# Two limiting diffusivities of the dissociative mechanism

A metal M dissolves in a crystal in two forms: a mobile interstitial $M_i$ and an immobile substitutional atom $M_s$. The forms interconvert through vacancies $V$:

$$M_i+V\rightleftharpoons M_s .$$

Substitutional metal therefore grows in at a depth to which both an interstitial and a vacancy have been supplied. If vacancy supply is the slow step, one effective diffusivity follows; if interstitial supply is slow, another does. This guide derives both, with their profiles and the conditions that separate them. At each **Predict**, stop and write down your answer before reading on.

## Premises and conventions

A wafer occupies $0\le x\le d$, with the metal source on both faces. All $C$ are number concentrations, and transport is along $x$.

1. The temperature is constant. $M_i$ and $V$ obey Fick's law with constant diffusivities $D_i$ and $D_V$; $M_s$ does not move.
2. The solution is dilute and the three species are neutral. The reaction is fast enough for mass action to hold at each point: $C_iC_V/C_s=K$, with constant $K$.
3. The faces hold the equilibrium values $C_i^{eq}$, $C_V^{eq}$ and $C_s^{eq}$. For the metal, these are the concentrations in equilibrium with the source.
4. At $t=0$ the interior contains no metal, and its vacancy concentration is $C_V^{eq}$.

Let $r$ be the net rate of the forward reaction per volume, and $g$ the net rate at which internal sources, such as dislocations, create vacancies.

## Step 1: remove the reaction rate

The three balances are

$$\frac{\partial C_i}{\partial t}=D_i\frac{\partial^2C_i}{\partial x^2}-r,\qquad
\frac{\partial C_V}{\partial t}=D_V\frac{\partial^2C_V}{\partial x^2}-r+g,\qquad
\frac{\partial C_s}{\partial t}=r .$$

**Predict.** Which two sums of these equations do not contain $r$?

Add the third equation to the first, then to the second. The first sum counts metal atoms in both forms. The second counts vacancies, free or filled by metal.

Now scale each concentration by its equilibrium value:

$$u=\frac{C_i}{C_i^{eq}},\qquad v=\frac{C_V}{C_V^{eq}},\qquad s=\frac{C_s}{C_s^{eq}} .$$

Mass action also holds at equilibrium, so $K=C_i^{eq}C_V^{eq}/C_s^{eq}$. Dividing the local law by this one gives $s=uv$. The two sums become

$$\frac{\partial}{\partial t}\left(C_i^{eq}u+C_s^{eq}s\right)=D_iC_i^{eq}\frac{\partial^2u}{\partial x^2},\tag{1}$$

$$\frac{\partial}{\partial t}\left(C_V^{eq}v+C_s^{eq}s\right)=D_VC_V^{eq}\frac{\partial^2v}{\partial x^2}+g.\tag{2}$$

The products $D_iC_i^{eq}$ and $D_VC_V^{eq}$ measure how well each partner can be supplied.

## Step 2: fast interstitials fill the wafer

Take a wafer without internal vacancy sources, $g=0$, and let $D_iC_i^{eq}$ be large. Consider first the filling stage, in which interstitials spread before vacancies have moved.

**Predict.** Is $C_s$ still zero when this stage ends?

It is not, because the arriving metal fills vacancies that were already there. With vacancy transport set to zero, (2) says that the vacancy count at each point stays at its initial value:

$$C_V^{eq}v+C_s^{eq}uv=C_V^{eq}
\quad\Rightarrow\quad
v=\frac{C_V^{eq}}{C_V^{eq}+C_s^{eq}u}.$$

At the end of filling $u=1$, hence $s=v=s_0$ with

$$s_0=\frac{C_V^{eq}}{C_V^{eq}+C_s^{eq}}.\tag{3}$$

This is a uniform background of substitutional metal, $C_s=C_s^{eq}s_0$.

How long does filling take? The metal content per volume is a function of $u$ alone,

$$H(u)=C_i^{eq}u+\frac{C_s^{eq}C_V^{eq}u}{C_V^{eq}+C_s^{eq}u},\qquad H(0)=0,\qquad H(1)=C_i^{eq}+C_s^{eq}s_0 .$$

Define the time-integrated deficit $\theta(x)=\int_0^\infty(1-u)\,dt$. Integrating (1) over all times, while $u$ goes from 0 to 1, gives

$$H(1)=-D_iC_i^{eq}\frac{d^2\theta}{dx^2}.$$

The faces have $u=1$, so $\theta(0)=\theta(d)=0$. Two integrations yield

$$\theta(x)=\frac{H(1)\,x(d-x)}{2D_iC_i^{eq}}\le\theta_m=\frac{H(1)\,d^2}{8D_iC_i^{eq}}.\tag{4}$$

By the comparison principle for diffusion equations, $u$ rises monotonically, since it starts at zero and its boundary value is constant. The deficit at time $t$ is thus no larger than at any earlier time, so $t\,(1-u)\le\theta_m$. As $D_iC_i^{eq}\to\infty$ with the concentrations fixed, $\theta_m\to0$ and $u\to1$ at every fixed $t>0$.

## Step 3: the vacancy-limited diffusivity

Now let the vacancies move, with $u=1$ throughout.

**Predict.** What does $s=uv$ become, and which balance still has work to do?

It becomes $s=v$: substitutional metal follows the vacancies. Equation (2) with $g=0$ then reads

$$\left(C_V^{eq}+C_s^{eq}\right)\frac{\partial s}{\partial t}=D_VC_V^{eq}\frac{\partial^2s}{\partial x^2}.$$

Dividing by the bracket gives a diffusion equation with the constant coefficient

$$\boxed{D_{\mathrm{eff}}^{(V)}=\frac{D_VC_V^{eq}}{C_V^{eq}+C_s^{eq}}}\tag{5}$$

By (3) this equals $D_Vs_0$. The factor $s_0$ is the fraction of the vacancy count that is free to move; the rest is held in $M_s$.

## Step 4: the interstitial-limited diffusivity

Suppose instead that vacancies stay at equilibrium, $v=1$. Internal sources can maintain this through $g$; without them, vacancy transport must do so.

**Predict.** Repeat Step 3 with the roles exchanged. Which balance should you use?

Now $s=u$. Use (1), the metal balance, which does not contain $g$:

$$\left(C_i^{eq}+C_s^{eq}\right)\frac{\partial s}{\partial t}=D_iC_i^{eq}\frac{\partial^2s}{\partial x^2},$$

and therefore

$$\boxed{D_{\mathrm{eff}}^{(i)}=\frac{D_iC_i^{eq}}{C_i^{eq}+C_s^{eq}}}\tag{6}$$

The factor multiplying $D_i$ is the fraction of the metal that is interstitial. The starting value is $s=0$: vacancies consumed by the reaction are replaced, and no metal is present before it diffuses in.

## Step 5: the profiles

Write $D$ for either effective diffusivity and $s_b$ for the matching starting value: $s_b=s_0$ in the vacancy-limited case, $s_b=0$ in the interstitial-limited case. The scaled rise

$$w=\frac{s-s_b}{1-s_b}$$

obeys $\partial w/\partial t=D\,\partial^2w/\partial x^2$, starts at 0 and equals 1 at the face.

Consider one face of a half-space, and try $w=f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. The derivatives are

$$\frac{\partial w}{\partial t}=-\frac{\eta}{2t}f',\qquad
\frac{\partial^2w}{\partial x^2}=\frac{1}{4Dt}f'' ,$$

so $f''=-2\eta f'$ and $f'=-Ae^{-\eta^2}$. The conditions $f(0)=1$ and $f(\infty)=0$ require $A\int_0^\infty e^{-\eta^2}d\eta=1$, or $A=2/\sqrt\pi$. Hence

$$f(\eta)=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-y^2}dy=\operatorname{erfc}\eta .$$

**Predict.** Do the two limits give the same shape of $C_s$?

The rise has the same shape, but the starting levels differ:

$$C_s^{(V)}=C_s^{eq}\left[s_0+(1-s_0)\operatorname{erfc}\frac{x}{2\sqrt{D_{\mathrm{eff}}^{(V)}t}}\right],\tag{7}$$

$$C_s^{(i)}=C_s^{eq}\operatorname{erfc}\frac{x}{2\sqrt{D_{\mathrm{eff}}^{(i)}t}}.\tag{8}$$

The wafer has a second face. The difference between the wafer solution $w$ and the near-face solution is zero at the start and at $x=0$, and lies between 0 and 1 at $x=d$. By the maximum principle, it lies between 0 and

$$\epsilon=\operatorname{erfc}\frac{d-x}{2\sqrt{Dt}}.\tag{9}$$

Equations (7) and (8) thus describe the near-face region when $\epsilon$ is small.

## Step 6: which partner limits?

In Step 3, $u$ was set to 1. Yet the growing $C_s$ consumes interstitials, and their supply needs a gradient of $u$. To find the first correction after filling, insert the vacancy-limited $s$ into the left side of (1). The leading value $u=1$ contributes no time derivative, so

$$D_iC_i^{eq}\frac{\partial^2u}{\partial x^2}
=C_s^{eq}\frac{\partial s}{\partial t}
=C_s^{eq}D_{\mathrm{eff}}^{(V)}\frac{\partial^2s}{\partial x^2}.$$

**Predict.** Both $u$ and $s$ equal 1 at both faces. Can you integrate without knowing the profile?

Yes. Two integrations and the face values give

$$1-u=\rho_V(1-s),\qquad
\rho_V=\frac{C_s^{eq}}{C_V^{eq}+C_s^{eq}}\,\frac{D_VC_V^{eq}}{D_iC_i^{eq}}.\tag{10}$$

The interstitial deficit is small if $\rho_V\ll1$, for which $D_VC_V^{eq}\ll D_iC_i^{eq}$ suffices.

For the opposite limit without internal sources, the same steps applied to (2) give

$$1-v=\rho_i(1-s),\qquad
\rho_i=\frac{C_s^{eq}}{C_i^{eq}+C_s^{eq}}\,\frac{D_iC_i^{eq}}{D_VC_V^{eq}}.\tag{11}$$

Here $\rho_i\ll1$ is needed. If internal sources hold $v=1$, this condition drops out, because vacancies need not come from the faces.

## Numerical illustration: a model of nickel in germanium

Consider a model of nickel in germanium at 750 °C. Its five material parameters are assumed values, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $D_i$ | 10⁻⁴ cm²/s |
| $D_V$ | 10⁻⁵ cm²/s |
| $C_i^{eq}$ | 5 × 10¹⁴ cm⁻³ |
| $C_V^{eq}$ | 10¹⁴ cm⁻³ |
| $C_s^{eq}$ | 5 × 10¹⁵ cm⁻³ |

Two wafers, each 0.1 cm thick, are compared at a depth of 0.01 cm. Wafer A has no internal vacancy sources and is heated for 300 s. Wafer B has internal sources that hold $v=1$ and is heated for 10 s.

**Predict.** Which limit belongs to which wafer?

**Wafer A.** Equation (10) gives $\rho_V$ = 0.0196, so vacancies limit. Equation (4) gives $\theta_m$ = 15.0 s, which bounds the remaining filling deficit by $\theta_m/t$ = 0.0498. From (5),

$D_{\mathrm{eff}}^{(V)}$ = 1.96 × 10⁻⁷ cm²/s.

The background fraction is $s_0$ = 0.0196, and $2\sqrt{Dt}$ = 0.0153 cm. Equation (7) then gives

$C_s^{(V)}$ = 1.85 × 10¹⁵ cm⁻³ at the chosen depth.

**Wafer B.** Equation (11) would give $\rho_i$ = 45.5 without internal sources, so the condition $v=1$ rests on those sources. With them, (6) gives

$D_{\mathrm{eff}}^{(i)}$ = 9.09 × 10⁻⁶ cm²/s.

Now $2\sqrt{Dt}$ = 0.0191 cm, and (8) gives

$C_s^{(i)}$ = 2.29 × 10¹⁵ cm⁻³ at the same depth.

The far-face bounds (9) are 1.1 × 10⁻¹⁶ for A and 2.5 × 10⁻¹¹ for B, so the half-space profiles serve at this depth. In this model, the internal sources raise the effective diffusivity by a factor of 46.4, and wafer B reaches the higher substitutional concentration in the shorter time.

Wafer A's profile levels off at the background $C_s^{eq}s_0$ = 9.80 × 10¹³ cm⁻³, while wafer B's keeps falling and drops below it deeper in the wafer. The curves show (7) for wafer A after 300 s and (8) for wafer B after 10 s as functions of the depth $x$ from one face, with the material parameters of the table.

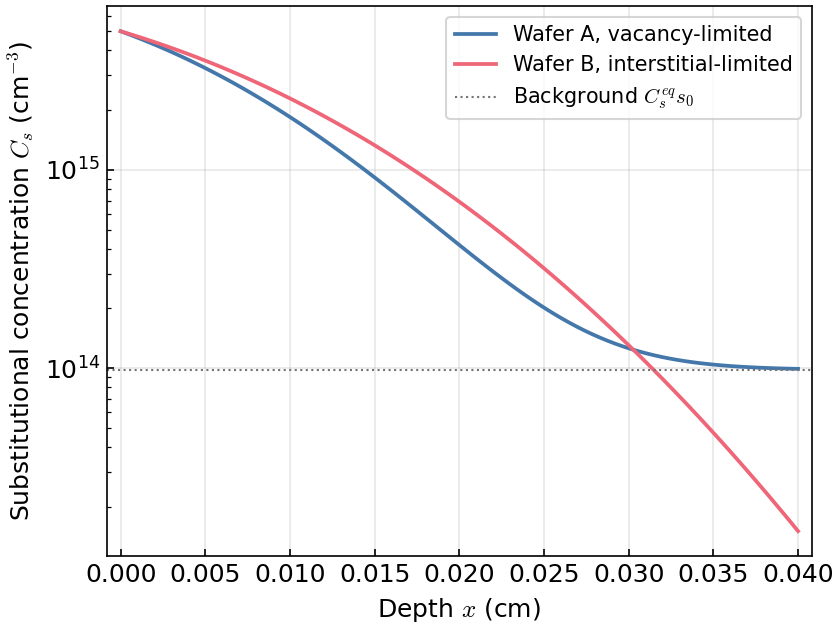

